## Why does the entropic repulsion of steps give a cubic term?

For a vicinal metal surface, say Cu(100) near 350 K, I have seen the free energy per projected area at small slope $p>0$ written as

$$f(p)=\gamma_0+\frac{\beta p}{h}+\frac{\pi^2(kT)^2}{6Bh^3}\,p^3 .$$

Here $\gamma_0$ is the terrace free energy, $h$ the step height, $\beta$ the step free energy per length, $B$ the step stiffness and $kT$ the thermal energy. If the steps merely cannot cross, where does $p^3$ come from, and why is there no $p^2$? What is the smallest model that shows this?

## Answer

Two steps on a periodic strip give the cubic law with 3/4 of your coefficient, and $N$ steps give the fraction $1-1/N^2$.

**Model.** Let $N$ descending steps run along $y$, with period $L$ in $x$, so that $p=Nh/L$. Take terraces wide compared with the atomic spacing, and treat each step as a continuous line $x(y)$ with free energy $\int[\beta+\tfrac12B(dx/dy)^2]\,dy$. Weights are normalised so that a free step has free energy $\beta$ per length. Crossing is forbidden, and there is no other interaction.

Over a length $y$, a free step makes a Gaussian displacement of variance $kTy/B$. The partition function $Z$, as a function of the step end points, therefore obeys a diffusion equation:

$$-kT\,\frac{\partial Z}{\partial y}=HZ,\qquad H=N\beta-\frac{(kT)^2}{2B}\sum_{j=1}^N\frac{\partial^2}{\partial x_j^2}.$$

Discarding crossing configurations sets $Z=0$ wherever neighbours meet. For $y\to\infty$, $Z\propto e^{-Ey/kT}$ and $f=\gamma_0+E/L$. Here $E$ is the lowest eigenvalue of $H$, whose eigenfunction is positive throughout the allowed region.

**Two steps.** For $0<x_2-x_1<L$, the positive eigenfunction vanishing at both ends is

$$\psi=\sin\frac{\pi(x_2-x_1)}{L}.$$

Each second derivative contributes $-\pi^2/L^2$. With $L=2h/p$,

$$E=2\beta+\frac{\pi^2(kT)^2}{BL^2},\qquad f=\gamma_0+\frac{\beta p}{h}+\frac{\pi^2(kT)^2}{8Bh^3}\,p^3 .$$

Confinement costs each step a free energy proportional to $p^2$, and the step density $p/h$ supplies the third power. The cost is entropic: the probability that two free steps avoid crossing decays as $e^{-y/y_0}$, with $y_0=kT/(E-2\beta)=BL^2/(\pi^2kT)$.

**Comparison with the general formula.** For $x_1<\dots<x_N<x_1+L$, take

$$\psi=\prod_{i<j}\sin\frac{\pi(x_j-x_i)}{L}.$$

This is positive inside the region and vanishes on its boundary. By Vandermonde's identity it is proportional to $\det[e^{\mathrm{i}q_mx_j}]$, with

$$q_m=\frac{2\pi}{L}\left(m-\frac{N+1}{2}\right),\qquad m=1,\dots,N.$$

Every term of the determinant has the same $\sum_m q_m^2=\pi^2N(N^2-1)/(3L^2)$, so $\psi$ is the lowest eigenfunction, and

$$E=N\beta+\frac{\pi^2(kT)^2}{6BL^2}\,N(N^2-1).$$

Hence

$$\boxed{f=\gamma_0+\frac{\beta p}{h}+g_Np^3,\qquad g_N=\left(1-\frac1{N^2}\right)\frac{\pi^2(kT)^2}{6Bh^3}}$$

No quadratic term appears. Since $g_1=0$, two steps are the smallest case with repulsion. The limit $N\to\infty$ at fixed $p$ gives your formula.

**Numbers.** For a model metal surface at 350 K, assume $h$ = 0.2 nm, $\beta$ = 0.5 eV/nm and $B$ = 4 eV/nm. At $p$ = 0.05, the model's mean terrace width is 4 nm and its linear term is 125 meV/nm². The cubic term is:

| $N$ | $g_N/g_\infty$ | $g_N$ (meV/nm²) | $g_Np^3$ (meV/nm²) |
|---|---|---|---|
| 2 | 3/4 | 35.1 | 0.00438 |
| 3 | 8/9 | 41.6 | 0.00520 |
| 6 | 35/36 | 45.5 | 0.00568 |
| $\infty$ | 1 | 46.8 | 0.00585 |

In the two-step model at this slope, the ban on crossing costs one $kT$ per $y_0$ = 860 nm of length along the steps.

The cost of the ban on crossing rises as $p^3$ for every $N\ge2$, with two steps already giving 3/4 of the many-step limit and six steps lying just below it. The curves show $g_Np^3$ against the slope at $T$ = 350 K, $h$ = 0.2 nm and $B$ = 4 eV/nm, and the vertical line marks the slope $p$ = 0.05 used in the table.

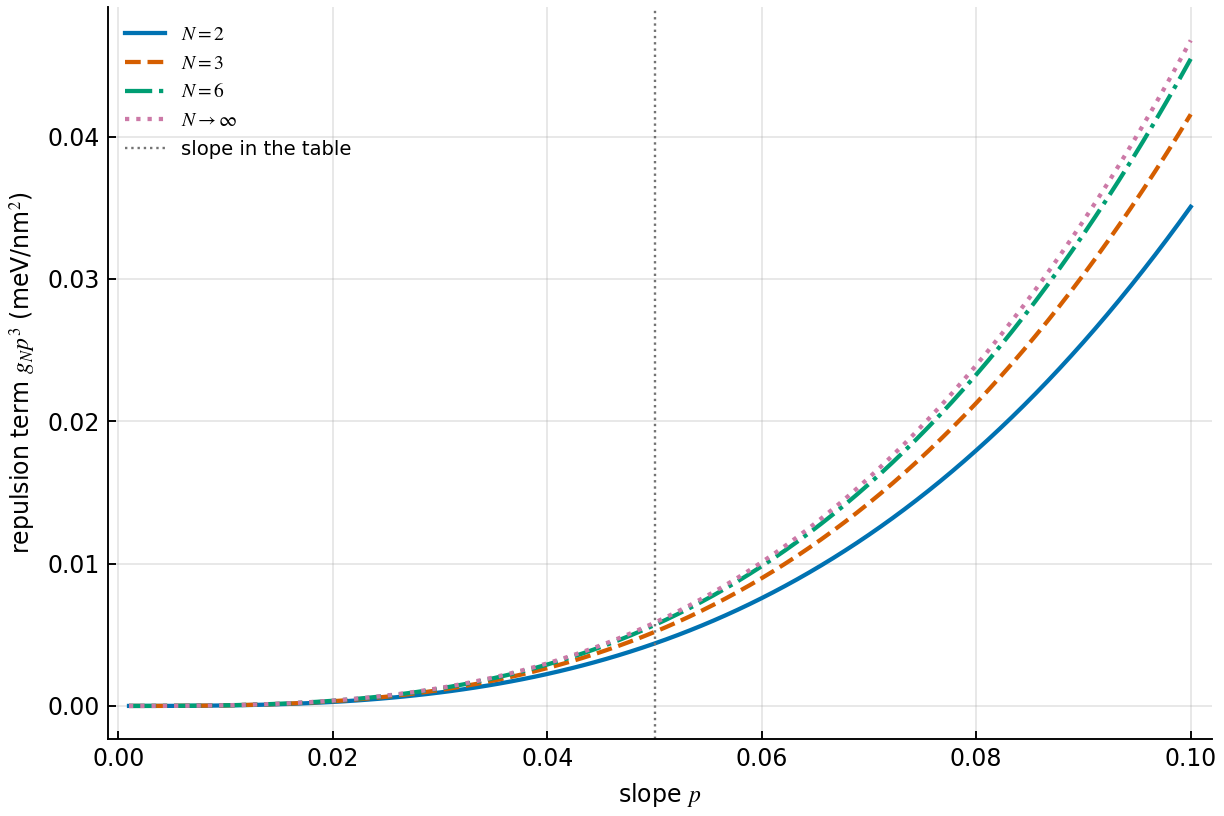

